# Percolation thickness for closure of a pore network

## Statement

A porous solid is represented by an infinite Bethe network: pore bodies are joined by throats, every body has $z\ge 3$ throats, and the network contains no closed loop. The initial throat radii $r$ are independent and share one continuous cumulative distribution $F(r)$ with $F(0)=0$. Atomic layer deposition adds a coating of thickness $h$ to every surface that the gas reaches.

**Long-range gas access ends at the smallest thickness $h_c$ that satisfies**

$$F(h_c)=\frac{z-2}{z-1}.$$

For $h<h_c$ an infinite connected set of open throats exists with probability one. For $h\ge h_c$ none exists, with probability one. If the bodies are spheres of radius $R>h_c$, every body keeps an unfilled void that contains a ball of radius at least $R-h_c$.

The quantity $F(h_c)$ is the share of throats whose initial radius is at most $h_c$. The share that the coating plugs is smaller, because some of these throats lose their gas supply before they fill. Both shares are calculated below.

## Premises and conventions

1. Throats are circular cylinders. A throat of initial radius $r$ is open while $h<r$ and closed once $h\ge r$.
2. Gas molecules are points. A body or throat is *fed* if it belongs to an infinite path of open throats. The gas source lies at the infinite end of such a path.
3. Each dose saturates all fed surfaces, and each cycle adds the same thickness everywhere on them. Surfaces that are not fed receive nothing.
4. The coating fills the points that lie within the deposited thickness of the initial solid surface.
5. Thickness is treated as continuous. The number of cycles is rounded up at the end.

The symbol $h$ denotes the thickness on surfaces that are still fed. The probability that a throat has $r>h$ is

$$p(h)=1-F(h).$$

## Reduction to a percolation problem

The coating process has a memory, since regions that have been cut off stop growing. This memory does not change the condition for access: a body is fed at thickness $h$ if and only if it lies on an infinite path of throats that all have $r>h$.

Suppose first that such a path exists. No surface has received more than $h$, so every throat on the path is still open, and the body is fed.

Suppose conversely that the body is fed at $h$. It then lies on an infinite path of open throats. Closed throats do not reopen, so this path was open at every earlier stage, and all its throats were fed throughout. Each of them has received the full thickness $h$ and is still open, which requires $r>h$.

The task is therefore to find the values of $p$ for which independent throats, each retained with probability $p$, form an infinite connected set. Two derivations follow. Both use the abbreviations

$$b=z-1,\qquad \mu=bp .$$

Here $b$ is the number of onward throats at a body entered through one throat, and $\mu$ is the mean number of these that are retained.

## First derivation: recursion for a cut-off branch

Enter a body through one throat and look at the $b$ onward throats. Let $u_n$ be the probability that no retained path leads from this body to a depth of $n$ further throats. Depth zero is reached without any step, so $u_0=0$.

An onward throat fails to lead to depth $n+1$ in two exclusive ways. Either it is not retained, with probability $1-p$, or it is retained and the body behind it fails to reach depth $n$, with probability $pu_n$. The $b$ branches are independent, hence

$$u_{n+1}=G(u_n),\qquad G(u)=(1-p+pu)^b .$$

The function $G$ increases on $[0,1]$ for $p>0$, and $u_1\ge u_0$. By induction the sequence $u_n$ does not decrease. It is bounded by one, so it has a limit $u$, and continuity gives $u=G(u)$. If $v$ is any fixed point in $[0,1]$, then $u_0\le v$, and $u_n\le v$ implies $u_{n+1}=G(u_n)\le G(v)=v$. The limit $u$ is therefore the smallest fixed point.

The value $u=1$ is a fixed point, since $G(1)=1$. The slope there is

$$G'(1)=bp=\mu .$$

**Case $\mu\le 1$.** If $p=0$, then $G=1$ and $u=1$. If $p>0$, then $G$ is strictly convex because $b\ge2$, and it lies above its tangent at $u=1$. For $0\le u<1$,

$$G(u)>1-\mu(1-u)\ge u .$$

No fixed point lies below one, so $u=1$. Every branch is cut off with probability one.

**Case $\mu>1$.** Just below $u=1$ the slope gives $G(u)<u$, while $G(0)\ge 0$. By continuity a fixed point lies in $[0,1)$, so $u<1$. A branch leads to infinity with positive probability.

It remains to pass from one branch to the whole network. The number of bodies is countable. For $\mu\le1$, each body has probability zero of lying on an infinite retained path, so with probability one there is no such path anywhere. For $\mu>1$, the existence of an infinite path has positive probability. This event is unaffected by changing finitely many throats, so Kolmogorov's zero-one law for independent variables raises its probability to one.

Access is thus present for $(z-1)p>1$ and absent for $(z-1)p\le1$. With $p=1-F(h)$, access ends when $F(h)$ first reaches

$$1-\frac1{z-1}=\frac{z-2}{z-1}.$$

This is the stated result.

## Second derivation: counting paths and pairs of paths

Start again at a body entered through one throat. Let $Z_n$ be the number of bodies at depth $n$ that are joined to it by retained throats. There are $b^n$ candidate bodies, each reached by one path of $n$ throats. The mean is

$$\langle Z_n\rangle=b^np^n=\mu^n .$$

**Below the threshold, $\mu<1$.** Since $Z_n$ is a non-negative integer,

$$P(Z_n>0)\le\langle Z_n\rangle=\mu^n\to0 .$$

No infinite retained path starts at the body, with probability one.

**Above the threshold, $\mu>1$.** A growing mean could come from rare large clusters, so the second moment is needed. Take an ordered pair of bodies at depth $n$ whose paths separate at depth $k<n$. There are $b^k$ choices for the point of separation, $b(b-1)$ ordered choices for the next two throats, and $b^{2(n-k-1)}$ choices for the rest. The two paths contain $2n-k$ different throats. Pairs of identical bodies contribute $\mu^n$. The sum is

$$\langle Z_n^2\rangle=\mu^n+\frac{b-1}{b}\sum_{k=0}^{n-1}\mu^{2n-k}.$$

Division by $\langle Z_n\rangle^2=\mu^{2n}$ gives

$$\frac{\langle Z_n^2\rangle}{\langle Z_n\rangle^2}=\mu^{-n}+\frac{b-1}{b}\sum_{k=0}^{n-1}\mu^{-k}\;\longrightarrow\;\frac{b-1}{b}\,\frac{\mu}{\mu-1}.$$

The Cauchy-Schwarz inequality, applied to $Z_n$ and the indicator of $Z_n>0$, gives $P(Z_n>0)\ge\langle Z_n\rangle^2/\langle Z_n^2\rangle$. Therefore

$$\lim_{n\to\infty}P(Z_n>0)\ge\frac{b(\mu-1)}{(b-1)\mu}>0 .$$

The events $Z_n>0$ are nested, so this limit is the probability that retained paths reach every depth. Each body has finitely many throats, and König's lemma then supplies an infinite retained path.

**At the threshold, $\mu=1$.** The mean number of bodies at depth $n+1$, given the history up to depth $n$, is $\mu Z_n=Z_n$. Hence $Z_n$ is a non-negative martingale and converges with probability one to a finite limit. Since $Z_n$ is an integer, it finally stays at some value $k$.

Suppose $k\ge1$. At each further depth, all $kb$ onward throats are absent with probability $(1-p)^{kb}$. This is positive, because $p=1/b<1$. The probability of staying at $k$ for another $N$ depths is at most $[1-(1-p)^{kb}]^N$, which tends to zero. A permanent value $k\ge1$ has probability zero, for each of the countably many values and starting depths. The limit is therefore $k=0$, and no infinite path exists.

A countable union over bodies extends the absence of paths for $\mu\le 1$ to the whole network. For $\mu>1$, the existence of an infinite path is again an event unaffected by finitely many throats, so its positive probability equals one. The boundary is $(z-1)[1-F(h_c)]=1$, or

$$F(h_c)=\frac{z-2}{z-1}.$$

## Unfilled voids and plugged throats

### Share of fed bodies

Let $q$ be the probability that a given throat, together with everything behind it, does not lead to infinity. Then $q=1-p+pu$ and $u=q^{z-1}$, so

$$1-q=p\,(1-q^{z-1}).$$

For $p>1/(z-1)$ the relevant root has $q<1$. Division by $1-q$ gives

$$p=\frac1{1+q+\dots+q^{z-2}} .$$

The right side falls continuously from $1$ at $q=0$ to $1/(z-1)$ at $q=1$. A body has $z$ independent throats, and it is fed with probability

$$A(h)=1-q^z .$$

For $z=4$ the relation is quadratic, with the solution

$$q=\frac12\left(\sqrt{\frac4p-3}-1\right),\qquad \frac13\le p\le1 .$$

### Void inside a body

Let $H$ be the final coating thickness in a given body. The body is still fed at $h$ with probability $A(h)$, so $P(H\le h)=q(h)^z$ for $h\le h_c$, and $H\le h_c$ with probability one. Deposited material lies within $H$ of the initial solid, while the centre of a spherical body lies at distance at least $R$ from it. A ball of radius $R-H$ around the centre remains empty. Its share of the original sphere, averaged over bodies, is

$$\bar v=\int_0^1 z\,q^{z-1}\left(1-\frac{h(q)}R\right)^3dq\;\ge\;\left(1-\frac{h_c}{R}\right)^3 ,$$

where $h(q)$ is defined by $F(h)=1-1/(1+q+\dots+q^{z-2})$. The value $\bar v$ is itself a lower bound for the mean void share, since gaps may remain outside the ball.

### Share of plugged throats

A throat of radius $r$ is plugged if it stays fed until $h=r$. This requires an infinite path from at least one of its two ends. The ends are independent, and each is cut off with probability $u=q^{z-1}$. Integration over the throat radii, with $dp=-dF$, gives the plugged share

$$\Phi=\int_{1/(z-1)}^1\left(1-q^{2(z-1)}\right)dp .$$

For $z=4$, integration by parts with $p=1/(1+q+q^2)$ yields

$$\Phi=1-6\int_0^1\frac{q^5}{1+q+q^2}\,dq .$$

Polynomial division gives

$$\frac{q^5}{1+q+q^2}=q^3-q^2+1-\frac{q+1}{1+q+q^2}.$$

The polynomial part integrates to $11/12$. The fraction integrates to $\tfrac12\ln3+\pi/(6\sqrt3)$. Hence

$$\Phi=3\ln3+\frac{\pi}{\sqrt3}-\frac92 .$$

Its value is 0.610, compared with $F(h_c)=$ 0.667. Neither number depends on the shape of the continuous distribution $F$. The difference is the share of throats that have $r\le h_c$ but were cut off before they could fill.

## ZnO in a model sintered alumina membrane

The alumina skeleton is represented by an assumed coordination $z=$ 4 and throat radii distributed uniformly between the assumed limits $r_1=$ 10 nm and $r_2=$ 40 nm. The bodies are spheres of assumed radius $R=$ 60 nm. For $r_1\le h\le r_2$,

$$F(h)=\frac{h-r_1}{r_2-r_1},\qquad h_c=r_1+\frac{z-2}{z-1}(r_2-r_1).$$

The closure thickness of this model is 30 nm. The share of fed bodies at three chosen thicknesses follows from $A=1-q^4$:

| $h$ (nm) | $F(h)$ | fed bodies $A(h)$ |
|---:|---:|---:|
| 20 | 0.333 | 0.982 |
| 25 | 0.500 | 0.854 |
| 28 | 0.600 | 0.542 |
| 30 | 0.667 | 0 |

At $h=$ 25 nm the path-counting bound on survival of a branch is 0.500, while the recursion gives $1-u=$ 0.764. The bound lies below the recursion value, as it must.

The share of fed bodies drops steeply to zero at $h_c$, although one third of the throats still have an initial radius above $h_c$. The plot shows $A(h)$ and the throat share $p(h)=1-F(h)$ against coating thickness, with $z=$ 4 and radii distributed uniformly between 10 nm and 40 nm.

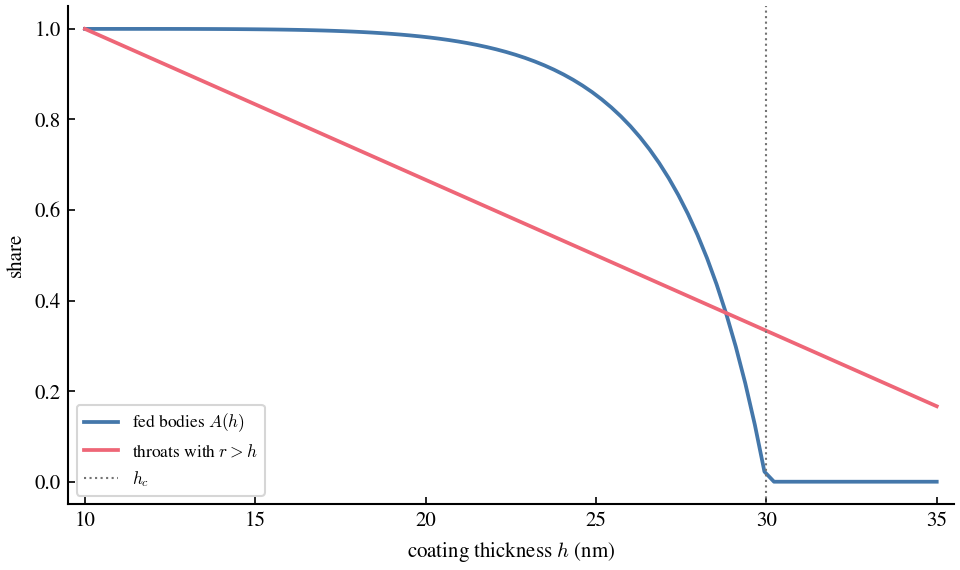

The mean share of the central empty balls is $\bar v=$ 0.163. Its general lower bound $(1-h_c/R)^3$ equals 0.125. Further cycles leave these voids unchanged, because no body is fed after $h_c$.

To convert thickness into cycles, let each cycle deposit an assumed 8 ZnO formula units per nm² of flat wall, and let the film have the number density of bulk wurtzite ZnO. The hexagonal cell has volume $\sqrt3\,a^2c/2$ and holds two formula units, so the growth per cycle is

$$g=\sigma\,\frac{\sqrt3}{4}a^2c ,$$

where $\sigma$ is the deposited number of formula units per area. The compiled room-temperature lattice constants are $a=$ 3.25 Å and $c=$ 5.207 Å (arXiv:1206.3780). They give $g=$ 0.191 nm. Access is lost in the first cycle whose completed thickness reaches $h_c$:

$$N_c=\left\lceil\frac{h_c}{g}\right\rceil .$$

For the model membrane this is cycle 158.

## What each route assumes

**Shared premises.** Both derivations rest on the reduction to retained throats. It requires uniform growth on fed surfaces, closure at $h=r$, and access defined by an infinite open path. Both use independent throat radii with a common distribution, the coordination $z\ge3$, and an infinite network without loops.

**Recursion.** The first route assumes that the branches behind a body are independent and that each has the same statistical structure as the branch it belongs to. The absence of loops, the constant coordination and the independent radii with a common distribution together provide both properties. In return, the route gives the probability $u$ itself, and with it the fed share, the void average and the plugged share. The threshold case is covered by strict convexity.

**Path counting.** The second route does not use a fixed-point equation. It assumes that a path of $n$ different throats is retained with probability $p^n$, and it needs the number of paths and the overlap of pairs. Above the threshold it gives a lower bound on survival. At the threshold it uses martingale convergence.

The first-moment part extends to networks with loops. If no body has more than $z$ throats, at most $z(z-1)^{n-1}$ paths of $n$ throats leave a body without visiting any body twice. The mean number retained is at most $z(z-1)^{n-1}p^n$, which tends to zero for $(z-1)p<1$. With independent radii, access is therefore lost at every $h$ for which $F(h)>(z-2)/(z-1)$. If $F$ increases strictly at $h_c$, the Bethe value is an upper bound on the closure thickness of all such networks.

**Finite molecules.** Suppose that a molecule of radius $s$ passes a throat while $r-h>s$. The condition $r>h$ in the reduction becomes $r>h+s$, and both derivations proceed with $p=1-F(h+s)$. The closure condition is then

$$F(h_c+s)=\frac{z-2}{z-1}.$$

If the point-molecule value exceeds $s$, the closure thickness is reduced by $s$.